\section*{Limits of the Gaussian-truncation correction}

Use Gaussian units and split $1/r=v_0+v_1$, with $v_1(r)=\operatorname{erf}(r/\sigma)/r$ and $\hat v_1(k)=4\pi e^{-k^2\sigma^2/4}/k^2$. Consider a neutral, homogeneous bulk fluid of $N$ rigid ions with charges $\pm q$ and total density $n=N/V$. Let $U_0$ be the energy with $v_1$ removed, and assume the same pair structure in $U$ and $U_0$. With $S(k)=\langle|\rho_q(\mathbf k)|^2\rangle/V$,
\begin{equation}
\frac{U-U_0}{V}=\frac12\int\!\frac{d^3k}{(2\pi)^3}\,\hat v_1(k)\,[S(k)-nq^2].
\end{equation}

\textbf{Predict:} which part of $S$ survives when $\sigma$ is large?

\subsection*{Large $\sigma$}
The Gaussian selects small $k$. For a conductor, the Stillinger--Lovett sum rules fix the first term of
\begin{equation}
S(k)=\frac{k_BT}{4\pi}(k^2+bk^4+\cdots),
\end{equation}
where this expansion is assumed to exist. The Gaussian average of $k^2$ is $6/\sigma^2$, and $v_1(0)=2/(\sqrt\pi\,\sigma)$, so
\begin{equation}
U-U_0=\frac{Vk_BT}{2\pi^{3/2}\sigma^3}\left(1+\frac{6b}{\sigma^2}+\cdots\right)-\frac{Nq^2}{\sqrt\pi\,\sigma}.
\end{equation}
For several charges, $Nq^2$ becomes $\sum_i q_i^2$. The $b$ correction is small when $\sigma\gg\sqrt{6|b|}$.

\subsection*{One dimensionless group}
Define $\kappa^2=4\pi nq^2/k_BT$ and $x=\kappa\sigma$. Without $b$,
\begin{equation}
\frac{U-U_0}{N}=-\frac{q^2}{\sqrt\pi\,\sigma}\left(1-\frac{2}{x^2}\right).
\end{equation}

\textbf{Predict:} does the sign really change at $x=\sqrt2$?

Test this with weakly coupled point ions, $q^2\kappa/k_BT\ll1$, for which Debye--H\"uckel theory gives $S=nq^2k^2/(k^2+\kappa^2)$ and $b=-1/\kappa^2$. The integral is
\begin{equation}
\frac{U-U_0}{N}=-\frac{q^2\kappa}{2}\,e^{x^2/4}\operatorname{erfc}\frac x2 .
\end{equation}
It is negative for every $x$, so the sign change is an artefact of truncating the series. Its limits are
\begin{equation}
\frac{U-U_0}{N}\simeq
\begin{cases}
-\dfrac{q^2\kappa}{2}\left(1-\dfrac{x}{\sqrt\pi}\right), & x\ll1,\\
-\dfrac{q^2}{\sqrt\pi\,\sigma}\left(1-\dfrac2{x^2}+\dfrac{12}{x^4}\right), & x\gg1.
\end{cases}
\end{equation}
Small $x$ means small $\sigma$, $n$ or $q$, or high $T$; large $x$ means the reverse, within weak coupling. The leading forms cross at $x=2/\sqrt\pi$, or $k_BT=\pi^2nq^2\sigma^2$, which locates the crossover in each parameter.

Whereas the full Debye--H\"uckel result stays negative, the series cut off after its $2/x^2$ term turns positive below $x=\sqrt2$. Both are plotted against $x$ as energies per ion in units of $q^2\kappa$, and the two curves come together towards large $x$.

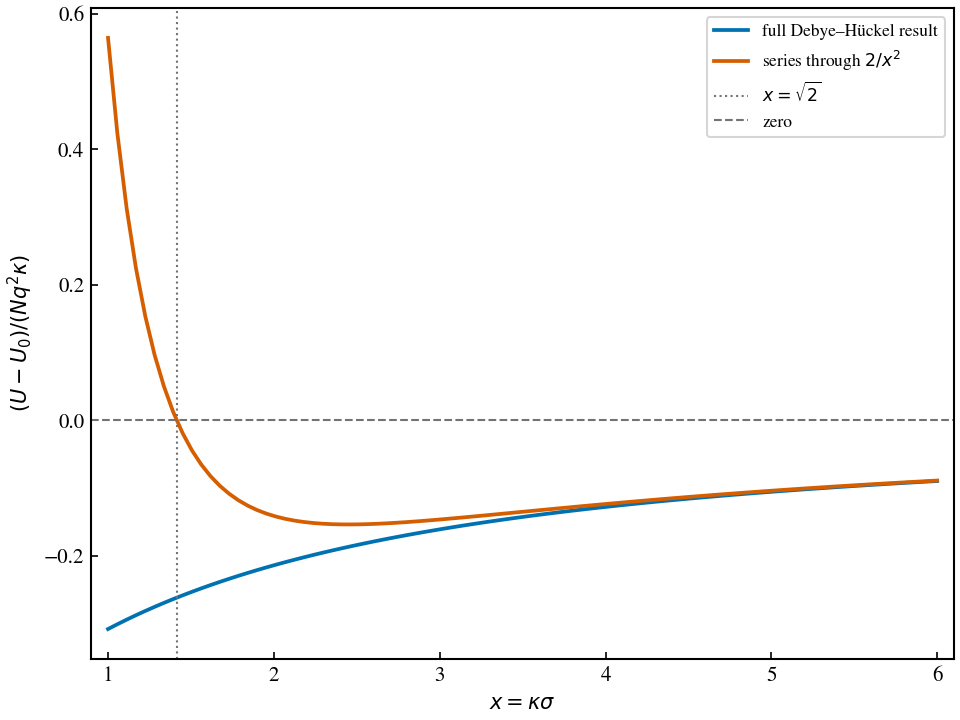

\subsection*{Polar molecules}
Rigid neutral molecules of dipole $\mu$ have $S\simeq k_BTk^2(1-1/\varepsilon)/4\pi$. Excluding intramolecular pairs subtracts $n\mu^2k^2/3$, where $n$ and $N$ now count molecules:
\begin{equation}
U-U_0\simeq\frac{Vk_BT}{2\pi^{3/2}\sigma^3}\frac{\varepsilon-1}{\varepsilon}-\frac{2N\mu^2}{3\sqrt\pi\,\sigma^3}.
\end{equation}
The $k^4$ terms add order $\sigma^{-5}$. Put $y=4\pi n\mu^2/9k_BT$. In units of $Vk_BT/2\pi^{3/2}\sigma^3$ the result is $1-1/\varepsilon-3y$.

\textbf{Predict:} what remains at small $y$? If $(\varepsilon-1)/(\varepsilon+2)=y$ is assumed, the linear terms cancel and leave $-6y^2/(1+2y)$. This tends to $-6y^2(1-2y)$ for $y\ll1$ and to $-2+8(1-y)/3$ as $y\to1$, where $\varepsilon\to\infty$. The leading forms cross at $y=1/\sqrt3$.

\subsection*{Molten KCl model}
Take $T=$ 1100 K, charges $\pm e$, $\sigma=$ 0.6 nm, an assumed ion density $n=$ 24 nm$^{-3}$ and an assumed $b=$ 0.007 nm$^2$. In SI units $q^2$ becomes $e^2/4\pi\varepsilon_0$.

\textbf{Predict:} which term dominates?

\begin{center}
\begin{tabular}{lr}
Self term per ion & $-$1.354 eV\\
Sum-rule term per ion & 1.64 meV\\
$b$ correction per ion & 0.192 meV\\
$(U-U_0)/N$ without $b$ & −1.352 eV
\end{tabular}
\end{center}

The self term dominates. The formal sign change lies at $\sigma=$ 0.0209 nm, below $\sqrt{6b}=$ 0.205 nm, so it falls outside the large-$\sigma$ regime. Here $q^2\kappa/k_BT=$ 1030, which rules out the Debye--H\"uckel limits for this model. Doubling $\sigma$ halves the self term, divides the sum-rule term by $2^3$ and divides the $b$ correction by $2^5$.